\section*{Why does the acid yield of an iodonium salt fall when I turn up the lamp?}

I am modelling a solution of a diaryliodonium salt $\mathrm{Ar_2I^+X^-}$ and benzophenone in tetrahydrofuran (THF, written $\mathrm{SH}$ below). Light of wavelength 365 nm is absorbed by the benzophenone alone, uniformly over a volume $V=3\ \mathrm{cm^3}$. The absorbed power is $W=1\ \mathrm{mW}$, and the initial salt concentration is $P_0=10\ \mathrm{mol\,m^{-3}}$.

The parameters of my model are assumed, not measured:
\begin{itemize}
\item an assumed fraction $\phi_H=0.8$ of the absorbed photons leads to hydrogen abstraction from THF;
\item the THF radical $\mathrm{S^\bullet}$ reduces the salt with an assumed rate constant $k_p=20\ \mathrm{m^3\,mol^{-1}\,s^{-1}}$;
\item two THF radicals terminate each other with an assumed $k_t=10^{6}\ \mathrm{m^3\,mol^{-1}\,s^{-1}}$, where $k_tR^2$ counts termination events per volume and time, and $R$ is the concentration of $\mathrm{S^\bullet}$.
\end{itemize}

Near the start of the exposure, once the radical concentration has settled:

(a) How many acid molecules form per absorbed photon?

(b) What happens to this yield, and to the rate of acid formation, at four times the absorbed power?

(c) At what absorbed power does the chain supply half of the acid?

\section*{Answer}

The yield falls because radicals terminate in pairs. More light makes more radicals, but each of them then lives for a shorter time and reduces fewer iodonium ions.

\subsection*{The reactions and what they count}

I take the following scheme as the premise of the model. The excited benzophenone starts two radicals:
\begin{equation}
\mathrm{Ph_2CO^*+SH\longrightarrow Ph_2COH^\bullet+S^\bullet}.
\end{equation}
The ketyl radical reduces one iodonium ion and returns the benzophenone:
\begin{equation}
\mathrm{Ph_2COH^\bullet+Ar_2I^+\longrightarrow Ph_2CO+H^++ArI+Ar^\bullet}.
\end{equation}
The aryl radical takes a hydrogen atom from the solvent:
\begin{equation}
\mathrm{Ar^\bullet+SH\longrightarrow ArH+S^\bullet}.
\end{equation}
The THF radical carries the chain. Its cation loses a proton and leaves dihydrofuran, $\mathrm{S_{-H}}$:
\begin{equation}
\mathrm{S^\bullet+Ar_2I^+\longrightarrow S^++ArI+Ar^\bullet},\qquad
\mathrm{S^+\longrightarrow S_{-H}+H^+}.
\end{equation}
Ketyl radicals, aryl radicals and $\mathrm{S^+}$ are taken to react at once, and by these routes alone. Termination of two $\mathrm{S^\bullet}$ gives no acid.

Now count per absorbed photon. Hydrogen abstraction gives $\phi_H$ THF radicals directly. The ketyl radical gives $\phi_H$ acid molecules and, through the aryl radical, another $\phi_H$ THF radicals. Hence
\begin{equation}
\phi_0=\phi_H=0.800,\qquad \phi_i=2\phi_H=1.60,
\end{equation}
where $\phi_0$ is the acid yield without the chain and $\phi_i$ the number of chain carriers started per photon.

\subsection*{The intensity law}

Let $I_a$ be the absorbed photon rate per volume, in moles of photons. A chain step consumes one $\mathrm{S^\bullet}$ and gives one back, so it drops out of the radical balance. A termination event removes two radicals:
\begin{equation}
\frac{dR}{dt}=\phi_iI_a-2k_tR^2 .
\end{equation}
In the steady state the two terms are equal, so
\begin{equation}
R_s=\sqrt{\frac{\phi_iI_a}{2k_t}} .
\end{equation}
Each chain step makes one acid molecule. With $P$ the salt concentration, acid forms at the rate
\begin{equation}
w=\phi_0I_a+k_pPR_s .
\end{equation}
Dividing by $I_a$ gives the yield per absorbed photon:
\begin{equation}
\boxed{\;\phi_{\mathrm{acid}}=\phi_0+k_pP\sqrt{\frac{\phi_i}{2k_tI_a}}\;}
\end{equation}
The chain part of the yield goes as $I_a^{-1/2}$, while the chain part of the rate $w$ goes as $I_a^{1/2}$.

The units agree: $k_pP$ is in $\mathrm{s^{-1}}$, and $k_tI_a$ is in
\begin{equation}
\mathrm{\frac{m^3}{mol\,s}\cdot\frac{mol}{m^3\,s}=s^{-2}},
\end{equation}
so the square root is in seconds and the product is a pure number.

\subsection*{(a) Yield at the given power}

One mole of photons carries the energy
\begin{equation}
E=\frac{N_Ahc}{\lambda}=3.28 \times 10^{5}\ \mathrm{J\,mol^{-1}} .
\end{equation}
The absorbed photon rate per volume is therefore
\begin{equation}
I_a=\frac{W}{EV}=0.00102\ \mathrm{mol\,m^{-3}\,s^{-1}} ,
\end{equation}
and the radical concentration settles at
\begin{equation}
R_s=2.85 \times 10^{-5}\ \mathrm{mol\,m^{-3}} .
\end{equation}
With $P=P_0$, the chain contributes
\begin{equation}
\frac{k_pP_0R_s}{I_a}
=\frac{(200\ \mathrm{s^{-1}})(2.85 \times 10^{-5}\ \mathrm{mol\,m^{-3}})}{0.00102\ \mathrm{mol\,m^{-3}\,s^{-1}}}
=5.61 .
\end{equation}
Adding the acid made without the chain,
\begin{equation}
\phi_{\mathrm{acid}}=0.800+5.61=6.41
\end{equation}
acid molecules per absorbed photon.

\subsection*{(b) Four times the power}

Now $I_a$ is four times as large, so the chain contribution is halved and $\phi_0$ stays as it was:
\begin{equation}
\phi_{\mathrm{acid}}'=\phi_0+\frac12\,\frac{k_pP_0R_s}{I_a}=3.60 .
\end{equation}
The rate of acid formation still rises, by the factor
\begin{equation}
\frac{w'}{w}=\frac{4\,\phi_{\mathrm{acid}}'}{\phi_{\mathrm{acid}}}=2.25 .
\end{equation}
This lies between 2, the factor for the chain part, and 4, the factor for the rest. You get acid faster, but less of it per photon.

\subsection*{(c) Where the chain supplies half}

Half of the acid comes from the chain when its contribution equals $\phi_0$. Solving for the photon rate,
\begin{equation}
I_a^*=\frac{\phi_i}{2k_t}\left(\frac{k_pP_0}{\phi_0}\right)^2
=0.0500\ \mathrm{mol\,m^{-3}\,s^{-1}} .
\end{equation}
The corresponding absorbed power is
\begin{equation}
W^*=I_a^*EV=49.2\ \mathrm{mW} .
\end{equation}
Below this power the chain supplies more than half of the acid, and above it less.

Setting the chain contribution equal to $\phi_0$ picks out the point where their two curves cross in the plot of acid yield against absorbed power. The salt concentration is held at $P_0=10\ \mathrm{mol\,m^{-3}}$ and the volume at $V=3\ \mathrm{cm^3}$, with the wavelength, $\phi_H$ and the rate constants as given at the start. To the left of $W^*$ the total yield approaches the falling line of the chain, and to the right it levels off towards $\phi_0$.

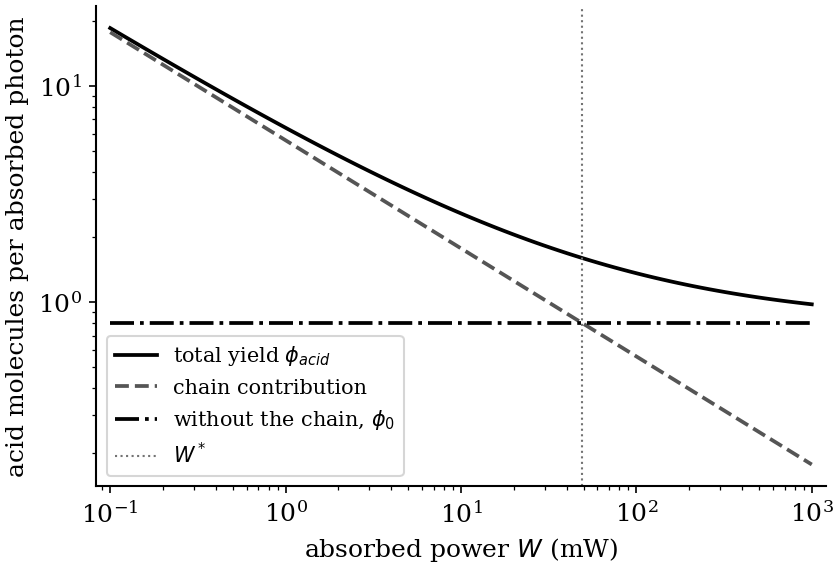

\subsection*{Was it right to use the initial salt concentration?}

The radicals must settle before much salt is used up. Starting from $R=0$, the radical balance integrates to
\begin{equation}
R(t)=R_s\tanh\frac{t}{\tau},\qquad
\tau=\frac{1}{\sqrt{2k_t\phi_iI_a}} .
\end{equation}
In case (a), $\tau=0.0175\ \mathrm{s}$. After $5\tau$ the radical concentration has reached 99.99\,\% of $R_s$.

Each acid molecule costs one iodonium ion. During the build-up $R\le R_s$ and $P\le P_0$, so the fraction of salt used by $t=5\tau$ is at most
\begin{equation}
\delta=\frac{5\tau}{P_0}\left(\phi_0I_a+k_pP_0R_s\right)
=5\left(\frac{\phi_0I_a\tau}{P_0}+\frac{k_p}{2k_t}\right),
\end{equation}
where I used $R_s\tau=1/(2k_t)$. The first term grows as $I_a^{1/2}$, so of the three powers considered here the highest, $W^*$, gives the largest $\delta$. There the two terms are equal, and
\begin{equation}
\delta^*=\frac{5k_p}{k_t}=0.0100\,\% .
\end{equation}
So at all three powers the radicals settle while $P$ is still within this fraction of $P_0$. Later in the exposure, put the current $P$ into the boxed law: neither $R_s$ nor $\tau$ depends on it, and the chain contribution falls in proportion to $P$.